# Limiting current at a wall-jet electrode, derived twice

A round nozzle of diameter $a$ sends a volume flow $V_f$ of solution at right angles onto a wafer surface. A conducting disc of radius $R$, flush with the surface and centred on the nozzle axis, reduces a dissolved metal ion under transport control. The aim is

$$I=C\,nF c_b\,D^{2/3}\nu^{-5/12}a^{-1/2}R^{3/4}V_f^{3/4},\qquad C=\frac{2\pi}{\Gamma(1/3)}\left(\frac{20}{3\pi^3}\right)^{1/4}k .$$

Here $I$ is the magnitude of the current, $n$ the number of electrons per ion, $F$ the Faraday constant, $c_b$ the bulk concentration, $D$ the diffusivity and $\nu$ the kinematic viscosity. The number $k$ describes what the nozzle delivers. Stop at each **Predict** and answer before reading on.

## 1. Common ground

The flow is steady, laminar, incompressible and free of swirl, and the surrounding liquid is the same solution at rest. The distance from the axis is $r$, the height above the wall is $z$, and the velocities are $u$ (radial) and $v$ (normal). Subscripts $r,z,\psi,\xi$ denote derivatives. In the wall jet the pressure is uniform, and the boundary-layer equations are

$$uu_r+vu_z=\nu u_{zz},\qquad (ru)_r+(rv)_z=0 .$$

A stream function with $ru=\psi_z$, $rv=-\psi_r$ and $\psi=0$ on the wall satisfies continuity. The volume flow below a given height is $2\pi\psi$.

The concentration obeys $uc_r+vc_z=Dc_{zz}$, with $c=0$ on the disc and $c=c_b$ far away. This presumes no migration and no radial diffusion.

**Predict.** The wall exerts drag, so the jet's momentum flux falls. Which quantity could survive?

Weight the momentum flux *outside* each streamline with the volume flux there:

$$M=\int_0^\infty ru\,G\,dz,\qquad G(r,z)=\int_z^\infty ru^2\,dz' .$$

Since $ru\,dz=d\psi$, exchanging the order of integration gives $M=\int\psi u\,d\psi$. Each route below proves separately that $M$ is constant.

**Value of $M$ from the nozzle.** Let the liquid turn without loss, starting from ambient pressure across the nozzle exit. By Bernoulli's theorem each streamline regains its exit speed once the pressure is ambient again. For a uniform exit speed $U=4V_f/(\pi a^2)$,

$$M=\frac U2\left(\frac{V_f}{2\pi}\right)^2=\frac{V_f^3}{2\pi^3a^2}.$$

For other conditions define $k$ by $M=k^4V_f^3/(2\pi^3a^2)$.

**Predict.** Does a parabolic exit profile raise or lower $k$?

With $x=(2\rho/a)^2$, where $\rho$ is the distance from the axis in the nozzle, the speed is $2U(1-x)$ and $\psi=\tfrac14Ua^2(x-x^2/2)$. The integral gives $k^4=16/15$, so $k$ rises to 1.016.

There is also a lower bound. The exit area fixes $\int d\psi/u=a^2/8$, and the Cauchy–Schwarz inequality gives

$$M\ge\frac{\left(\int\sqrt\psi\,d\psi\right)^2}{a^2/8}=\frac89\,\frac{V_f^3}{2\pi^3a^2}.$$

Thus a lossless turn has $k\ge$ 0.971, whatever the exit profile. A smaller $k$ requires that one of the premises of this paragraph fail, for instance through loss of $M$ before the wall jet forms.

## 2. Route one: similarity in physical space

### Conservation

Multiply the momentum equation by $r$, use continuity, and integrate from $z$ to infinity:

$$G_r-ruv=-\nu ru_z .$$

Multiply by $ru$ and integrate over all $z$. The right side becomes $-\nu r^2[u^2/2]_0^\infty=0$, so $\int ruG_r\,dz=\int r^2u^2v\,dz$. Then

$$\frac{dM}{dr}=\int (ru)_rG\,dz+\int ruG_r\,dz=-\int (rv)_zG\,dz+\int r^2u^2v\,dz .$$

Integration by parts with $G_z=-ru^2$ turns the first term into $-\int r^2u^2v\,dz$. Hence $dM/dr=0$.

### Exponents

Far enough from the nozzle, take the flow to be self-similar about $r=0$, with $\psi\propto r^{p}$ and thickness $\propto r^{q}$.

**Predict.** Find $p$ and $q$ from the momentum balance and from constant $M$.

Speed scales as $r^{p-q-1}$. Balancing $u^2/r$ with $\nu u/z^2$ gives $p+q=2$. Constancy of $M\sim\psi^2u$ gives $3p-q=1$. Therefore $p=3/4$, $q=5/4$. Write

$$\psi=\tfrac43\nu\beta\,r^{3/4}f(\eta),\qquad \eta=\beta z r^{-5/4},\qquad u=\tfrac43\nu\beta^2r^{-3/2}f' .$$

Substitution gives Glauert's equation

$$f'''+ff''+2f'^2=0,\quad f(0)=f'(0)=f'(\infty)=0,$$

where the scale $\beta$ is still free and lets us set $f(\infty)=1$.

### Solving it

Multiplication by $f$ makes the equation a total derivative, and the wall conditions remove the constant:

$$ff''-\tfrac12f'^2+f^2f'=0 .$$

Multiply by $f^{-3/2}$ and integrate again. With $f(\infty)=1$,

$$f'=\tfrac23\left(f^{1/2}-f^2\right).$$

Setting $f=g^2$ leaves $g'=(1-g^3)/3$. Near the wall $g=\eta/3$, so $f''(0)=2/9$ and the wall shear rate is

$$u_z(r,0)=\tfrac{8}{27}\nu\beta^3r^{-11/4}.$$

The invariant fixes $\beta$:

$$M=\left(\tfrac43\nu\beta\right)^3\beta\int_0^1 ff'\,df=\frac1{10}\left(\tfrac43\right)^3\nu^3\beta^4 .$$

### Concentration

**Predict.** Can $c$ depend on $\eta$ alone?

It can, because both boundary values are constants. With $c=c_b\theta(\eta)$ and $Sc=\nu/D$, the transport equation becomes

$$\theta''+Sc\,f\,\theta'=0,\qquad \theta(0)=0,\quad\theta(\infty)=1 .$$

Since $\int f\,d\eta=\int 3g^2dg/(1-g^3)=-\ln(1-g^3)$, we have $\theta'=\theta'(0)(1-g^3)^{Sc}$. The outer condition then gives a beta function:

$$\frac1{\theta'(0)}=\int_0^1 3(1-g^3)^{Sc-1}dg=\frac{\Gamma(1/3)\,\Gamma(Sc)}{\Gamma(Sc+1/3)} .$$

For $Sc\to\infty$, $\theta'(0)\to Sc^{1/3}/\Gamma(1/3)$. The local flux $Dc_b\beta\theta'(0)r^{-5/4}$ falls as $r^{-5/4}$. Integrating over the disc,

$$I=2\pi nF\int_0^R Dc_b\beta\theta'(0)r^{-1/4}dr=\frac{8\pi}{3\Gamma(1/3)}nFc_bD^{2/3}\nu^{1/3}\beta R^{3/4}.$$

With $\beta=[10(3/4)^3M/\nu^3]^{1/4}$ this is

$$I=\frac{2\pi}{\Gamma(1/3)}nFc_bD^{2/3}\nu^{-5/12}\left(\frac{40M}{3}\right)^{1/4}R^{3/4}.$$

Inserting $M=k^4V_f^3/(2\pi^3a^2)$ gives the stated result, with $C=$ 1.60 $k$.

## 3. Route two: follow the streamlines

### A nonlinear diffusion equation

Use $\psi$ in place of $z$. At fixed $\psi$ one moves along a streamline, so $u\partial_r|_z+v\partial_z=u\partial_r|_\psi$, while $\partial_z=ru\,\partial_\psi$.

**Predict.** Which radial variable removes the remaining factor $r^2$?

It is $\xi=r^3/3$. The two equations become

$$u_\xi=\nu(uu_\psi)_\psi,\qquad c_\xi=D(uc_\psi)_\psi .$$

The speed $u$ vanishes at the wall and at the jet's outer edge $\psi_e(\xi)$. With $uu_\psi=0$ at the edge,

$$\frac{d}{d\xi}\int\psi u\,d\psi=\frac\nu2\left[\psi(u^2)_\psi-u^2\right]_0^{\psi_e}=0 ,$$

which proves the constancy of $M$ without using $G$.

### The jet

Seek $u=\xi^{-1/2}H(\chi)$ with $\chi=\psi\xi^{-1/4}$. These powers satisfy both the equation and constant $M$. Then

$$-\tfrac12H-\tfrac14\chi H'=\tfrac\nu2(H^2)'' .$$

Multiply by $\chi$, integrate from the wall, and divide by $H$:

$$\chi H'-\tfrac12H=-\frac{\chi^2}{4\nu}.$$

This equation is linear, with solution

$$H=B\chi^{1/2}-\frac{\chi^2}{6\nu},\qquad B=\frac{\chi_e^{3/2}}{6\nu},$$

where $\chi_e$ is the edge. The invariant gives $M=\int_0^{\chi_e}\chi H\,d\chi=\chi_e^4/(40\nu)$, and so

$$\psi_e(r)=\left(\frac{40\nu Mr^3}{3}\right)^{1/4}.$$

### The depleted layer

For large $Sc$ the depleted layer lies close to the wall, where $u\approx B\psi^{1/2}\xi^{-5/8}$. Define

$$T=DB\int_0^\xi\xi'^{-5/8}d\xi'=\tfrac83DB\xi^{3/8}.$$

The deficit $w=c_b-c$ obeys $w_T=(\psi^{1/2}w_\psi)_\psi$, with $w=0$ at $T=0$ and $w=c_b$ at $\psi=0$.

**Predict.** How can the current be found without integrating the flux over the disc?

Count the ions missing from the liquid that passes the rim:

$$I=2\pi nFQ,\qquad Q=\int_0^\infty w\,d\psi\quad\text{at }r=R .$$

A Laplace transform in $T$, with variable $p$, gives $p\hat w=(\psi^{1/2}\hat w_\psi)_\psi$. Its decaying solution is

$$\hat w\propto y^{1/3}K_{1/3}(y),\qquad y=\tfrac43\sqrt p\,\psi^{3/4},$$

where $K_\mu$ is the modified Bessel function. Use $(y^{1/3}K_{1/3})'=-y^{1/3}K_{2/3}$ and the limit $y^\mu K_\mu\to2^{\mu-1}\Gamma(\mu)$ for $y\to0$, $\mu>0$. The transformed wall flux is

$$-\psi^{1/2}\hat w_\psi\Big|_0=\frac{c_b}{p}\left(\frac{3p}{2}\right)^{1/3}\frac{\Gamma(2/3)}{\Gamma(1/3)} .$$

Integrating the deficit equation over $\psi$ shows that $p\hat Q$ equals this flux. Hence $\hat Q\propto p^{-5/3}$, and inversion with $\Gamma(5/3)=\tfrac23\Gamma(2/3)$ gives

$$Q=\frac{c_b}{\Gamma(1/3)}\left(\frac{9T}{4}\right)^{2/3}.$$

Now insert $B$. It follows that $9T/4=Sc^{-1}\psi_e^{3/2}$, and therefore

$$I=\frac{2\pi nFc_b}{\Gamma(1/3)}\,Sc^{-2/3}\,\psi_e(R).$$

The depleted layer has $\psi/\psi_e$ of order $Sc^{-2/3}$, so the term dropped from $H$ is smaller than the retained one by a factor of order $1/Sc$. Substituting $\psi_e$ and then $M$ gives

$$I=\frac{2\pi}{\Gamma(1/3)}\left(\frac{20}{3\pi^3}\right)^{1/4}k\,nFc_bD^{2/3}\nu^{-5/12}a^{-1/2}R^{3/4}V_f^{3/4}.$$

## 4. Shrink the disc: the wall-tube regime

**Predict.** If the disc is much smaller than the nozzle, what happens to the power of $V_f$?

The disc now sees the stagnation region, where the outer radial velocity is $Ar$ with $A\propto U/a$. Put $u=Ar\varphi'(z\sqrt{A/\nu})$. The boundary-layer equation, with its pressure term $A^2r$, becomes $\varphi'''+2\varphi\varphi''-\varphi'^2+1=0$ and contains no parameter. The wall shear rate is thus

$$u_z(r,0)=\sigma r,\qquad \sigma=\kappa\left(\frac Ua\right)^{3/2}\nu^{-1/2},$$

with a pure number $\kappa$. Near the wall $u=\sigma rz$, and continuity gives $v=-\sigma z^2$. A concentration that depends on $z$ alone satisfies $-\sigma z^2c_z=Dc_{zz}$, so $c_z\propto e^{-\sigma z^3/(3D)}$. The flux is uniform, and

$$I_t=\frac{\pi R^2nFDc_b}{\Gamma(4/3)}\left(\frac{\sigma}{3D}\right)^{1/3}
=C_t\,nFc_bD^{2/3}\nu^{-1/6}a^{-3/2}R^2V_f^{1/2},$$

$$C_t=\frac{2\sqrt\pi\,\kappa^{1/3}}{3^{1/3}\Gamma(4/3)} .$$

Doubling the flow multiplies this current by 1.41, against 1.68 for the wall jet.

Equating the two laws gives their intersection:

$$\frac{R_*}{a}=\left(\frac C{C_t}\right)^{4/5}\left(\frac{V_f}{\nu a}\right)^{1/5}.$$

**Predict.** Does a stronger flow move the intersection inward or outward?

It moves outward, as $V_f^{1/5}$.

### A model plating cell

All parameters in this table are assumed.

| Quantity | Value |
|---|---|
| $n$ | 2 |
| $c_b$ | 10 mol/m³ |
| $D$ | 7 × 10⁻⁶ cm²/s |
| $\nu$ | 0.01 cm²/s |
| $a$ | 0.5 mm |
| $V_f$ | 0.05 cm³/s |
| $k$ | 0.86 |
| $\kappa$ | 1.3 |
| Large disc, $R$ | 10 mm |
| Small disc, $R$ | 0.1 mm |

The model has $C=$ 1.37. Its $k$ lies below the lossless bound of Section 1, so it represents a jet that does not meet all the premises of the lossless turn.

- The large disc draws 3.12 mA by the wall-jet law.
- The small disc draws 9.14 µA by the wall-tube law.
- The laws intersect at $R_*=$ 0.672 mm, or 1.34 nozzle diameters.

One more ratio tells whether the jet has forgotten its nozzle: $E=2\pi\psi_e(R)/V_f$, the flow carried past the rim divided by the nozzle flow. It is 11.0 for the large disc but 1.45 at $R_*$. The similarity premise requires $E\gg1$, so $R_*$ marks where two extrapolated laws meet; neither derivation supplies the current there.

The current $I$ given by each law is plotted against the disc radius $R$ on logarithmic axes, with $V_f=$ 0.05 cm³/s, $a=$ 0.5 mm and the other cell parameters held at their values in the table. The wall-tube line, with slope 2, starts below the wall-jet line, with slope 3/4, and crosses it at $R_*$. Both lines are drawn over the whole range, including radii where their premises fail.

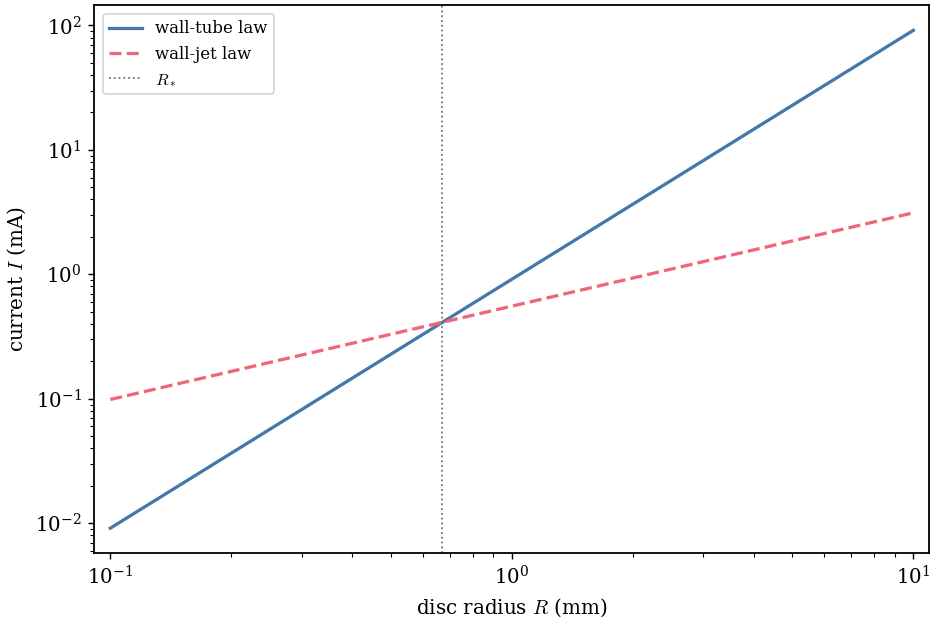

## 5. What each route assumes

**Both routes** use the equations and boundary conditions of Section 1, a self-similar jet with its origin at $r=0$, and the same link between $M$ and the nozzle. They require $R\gg a$ and $E\gg1$. The formula assigns a share $(a/R)^{3/4}$ of the current to $r<a$, where the wall-jet flow is not established; for the large disc this share is 0.106.

**Route one** assumes that the concentration is self-similar too. It keeps the full velocity profile and takes $Sc\to\infty$ at the end. At finite $Sc$ its current carries the factor $\Gamma(Sc+1/3)/[\Gamma(Sc)Sc^{1/3}]$, which differs from 1 by 7.8 × 10⁻⁵ in the model cell.

**Route two** assumes large $Sc$ before solving for the concentration, since it keeps the near-wall part of the velocity alone. It does not presuppose a self-similar concentration: the entry condition $w=0$ at $T=0$ and the Laplace transform determine the deficit.